## Short-range order on the NaF liquidus of a reciprocal melt

### Problem

A model melt of the type Na,K//F,Cl has Na⁺ and K⁺ on one sublattice and F⁻ and Cl⁻ on the other. One mole of formula contains one mole of cations and one mole of anions. The composition is given by the site fractions $x=y_{\mathrm K}$ and $y=y_{\mathrm{Cl}}$, so that $y_{\mathrm{Na}}=1-x$ and $y_{\mathrm F}=1-y$. The model has these parameters, all assumed and independent of temperature:

| Quantity | Assumed value |
|---|---|
| Cation–anion coordination number $z$ | 6 |
| Exchange energy $\Delta G$ of NaF + KCl → NaCl + KF, all liquid | 24 kJ/mol |
| Enthalpy of fusion $\Delta H$ of NaF | 30 kJ/mol |
| Melting temperature $T_m$ of NaF | 1300 K |

Energies belong to nearest cation–anion pairs alone. NaF crystallises pure, its solid and liquid have equal heat capacities, and no other solid is assumed to form before it at the compositions treated.

1. Derive the short-range-order term of the Gibbs energy to second order in the departure from random pairing.
2. Find the NaF liquidus temperature at $x=y=$ 0.2, $1/3$ and 0.5, with and without this term.
3. Find the critical temperature of the melt at $x=y=1/2$ to first order in $1/z$, and compare it with the liquidus there.

### Solution

**1. The short-range-order term.** Fixed site fractions leave one free variable $\xi$ in the four pair fractions:

$$p_{\mathrm{NaF}}=y_{\mathrm{Na}}y_{\mathrm F}+\xi,\qquad p_{\mathrm{KCl}}=y_{\mathrm K}y_{\mathrm{Cl}}+\xi,$$
$$p_{\mathrm{NaCl}}=y_{\mathrm{Na}}y_{\mathrm{Cl}}-\xi,\qquad p_{\mathrm{KF}}=y_{\mathrm K}y_{\mathrm F}-\xi .$$

A mole of formula has $z$ moles of pairs. A mole of $ij$ pairs carries the energy $G_{ij}/z$, where $G_{ij}$ is the molar Gibbs energy of the pure liquid $ij$. The pair energy is therefore $\sum p_{ij}G_{ij}$. With

$$\Delta G=G_{\mathrm{NaCl}}+G_{\mathrm{KF}}-G_{\mathrm{NaF}}-G_{\mathrm{KCl}},$$

its part due to $\xi$ is $-\xi\,\Delta G$.

The pair approximation multiplies the number of random sublattice arrangements by the number of ways to distribute the pairs, divided by the value of that number at random pairing. Stirling's formula then gives the entropy relative to random mixing,

$$\Delta S=-zR\sum_{ij}p_{ij}\ln\frac{p_{ij}}{y_iy_j}.$$

The first-order terms in $\xi$ cancel in the sum. The second-order terms are

$$\frac{\xi^2}{2}\sum_{ij}\frac{1}{y_iy_j}
=\frac{\xi^2}{2}\left(\frac1{y_{\mathrm{Na}}}+\frac1{y_{\mathrm K}}\right)\left(\frac1{y_{\mathrm F}}+\frac1{y_{\mathrm{Cl}}}\right)
=\frac{\xi^2}{2P},$$

where $P=y_{\mathrm{Na}}y_{\mathrm K}y_{\mathrm F}y_{\mathrm{Cl}}$. The Gibbs energy due to $\xi$ is thus

$$G(\xi)=-\xi\,\Delta G+\frac{zRT\,\xi^2}{2P}.$$

It is least at $\xi=P\,\Delta G/(zRT)$, where it equals

$$\boxed{G_{\mathrm{SRO}}=L\,y_{\mathrm{Na}}y_{\mathrm K}y_{\mathrm F}y_{\mathrm{Cl}},\qquad L=-\frac{(\Delta G)^2}{2zRT}}$$

The reciprocal parameter $L$ is an energy per mole of formula. It is negative for either sign of $\Delta G$.

**2. The liquidus.** Apart from a constant and terms linear in $x$ and $y$, the molar Gibbs energy of the melt is

$$G_m=-xy\,\Delta G+RT\sum_i y_i\ln y_i+L\,x(1-x)y(1-y),$$

with the sum over all four ions. Adding NaF at fixed amounts of K⁺ and Cl⁻ gives $\mu_{\mathrm{NaF}}=G_m-x\,\partial G_m/\partial x-y\,\partial G_m/\partial y$. Relative to pure liquid NaF this is

$$\mu_{\mathrm{NaF}}-\mu^{\circ}_{\mathrm{NaF}}=RT\ln[(1-x)(1-y)]+xy\,\Delta G+L\,f,$$
$$f=xy\,(2x+2y-3xy-1).$$

Equal heat capacities put pure solid NaF at $-\Delta H(1-T/T_m)$ on the same scale. Equating the two potentials and inserting $L$ gives

$$sT^2-hT+c=0,$$
$$s=\frac{\Delta H}{T_m}-R\ln[(1-x)(1-y)],\qquad h=\Delta H+xy\,\Delta G,\qquad c=\frac{(\Delta G)^2f}{2zR}.$$

The root that passes into the random-mixing result $T=h/s$ as $c\to0$ is

$$T=\frac{h+\sqrt{h^2-4sc}}{2s}.$$

At $x=y=$ 0.5 the coefficients are

- $s$ = 34.60 J/(mol K),
- $h$ = 36000 J/mol,
- $c$ = 3.608 × 10⁵ J K/mol.

Since $h/s$ and $c/h$ both have the unit K, the formula returns a temperature. The three compositions give:

| $x=y$ | $T$ without $L$ (K) | $T$ with $L$ (K) |
|---|---|---|
| 0.2 | 1155.8 | 1158.1 |
| $1/3$ | 1095.5 | 1095.5 |
| 0.5 | 1040.4 | 1030.2 |

The sign of the shift follows from $f$, which on the line $x=y$ becomes

$$f=x^2(1-x)(3x-1).$$

For $x<1/3$, $f$ and $c$ are negative and short-range order raises the liquidus. At $x=1/3$ it leaves the liquidus unchanged. At $x=y=$ 0.5 it lowers the liquidus by 10.1 K.

The plot below shows the liquidus temperature with $L$ minus that without it along $x=y$, for $z$ = 6, $\Delta G$ = 24 kJ/mol, $\Delta H$ = 30 kJ/mol and $T_m$ = 1300 K. The small rise at low $x$ ends at $x=1/3$, and the lowering beyond it soon becomes much larger than the rise ever was.

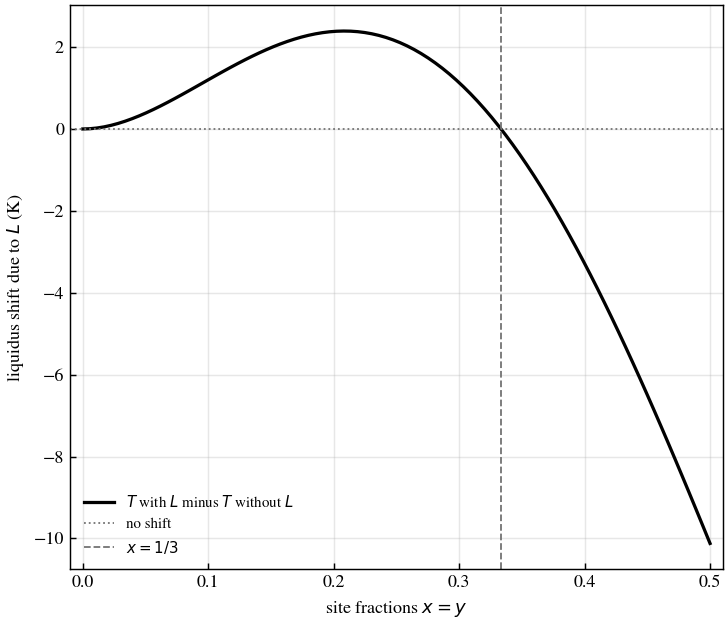

The expansion can be tested at this last point. Without expansion, the minimum condition at equal site fractions is $4\xi=\tanh v$ with $v=\Delta G/(4zRT)$, and the Gibbs energy due to $\xi$ is $-zRT\ln\cosh v$. At the liquidus temperature this is −349.4 J/mol, while $L/16$ gives −350.2 J/mol.

**3. The critical temperature.** At $x=y=1/2$ the second derivatives are

$$\frac{\partial^2G_m}{\partial x^2}=\frac{\partial^2G_m}{\partial y^2}=4RT-\frac L2,\qquad \frac{\partial^2G_m}{\partial x\,\partial y}=-\Delta G.$$

For $\Delta G>0$ the curvature along $dx=-dy$ stays positive. The curvature along $dx=dy$ vanishes when $4RT-L/2=\Delta G$, that is,

$$4RT_c+\frac{(\Delta G)^2}{4zRT_c}=\Delta G.$$

The root that tends to the random-mixing value $\Delta G/4$ for large $z$ is

$$RT_c=\frac{\Delta G}{8}\left(1+\sqrt{1-\frac4z}\right)=\frac{\Delta G}{4}\left(1-\frac1z\right)+O(z^{-2}).$$

Because $\xi$ is of order $1/z$, the cubic term $zRT\,\xi^3$ omitted in part 1 is of order $1/z^2$. The result is therefore kept to first order in $1/z$:

$$\boxed{RT_c=\frac{|\Delta G|}{4}\left(1-\frac1z\right)}$$

The modulus covers $\Delta G<0$, for which the curvature along $dx=-dy$ vanishes instead.

To confirm that this is a critical point, set $x=y=1/2+u$. Beyond its constant and linear terms, $G_m$ then contains even powers of $u$, and the coefficient of $u^4$ is $8RT/3+L$. The symmetry of $G_m$ under exchange of $x$ and $y$ excludes a term that couples $u^2$ linearly to $x-y$. At $T_c$ the coefficient is 3.73 kJ/mol, which is positive as required.

Numerically, random mixing gives $T_c=\Delta G/(4R)$ = 722 K. The factor $1-1/z$ lowers it to $T_c$ = 601 K. The NaF liquidus at the same composition lies at 1030.2 K, so the cooling model melt becomes saturated with NaF before it reaches its critical temperature.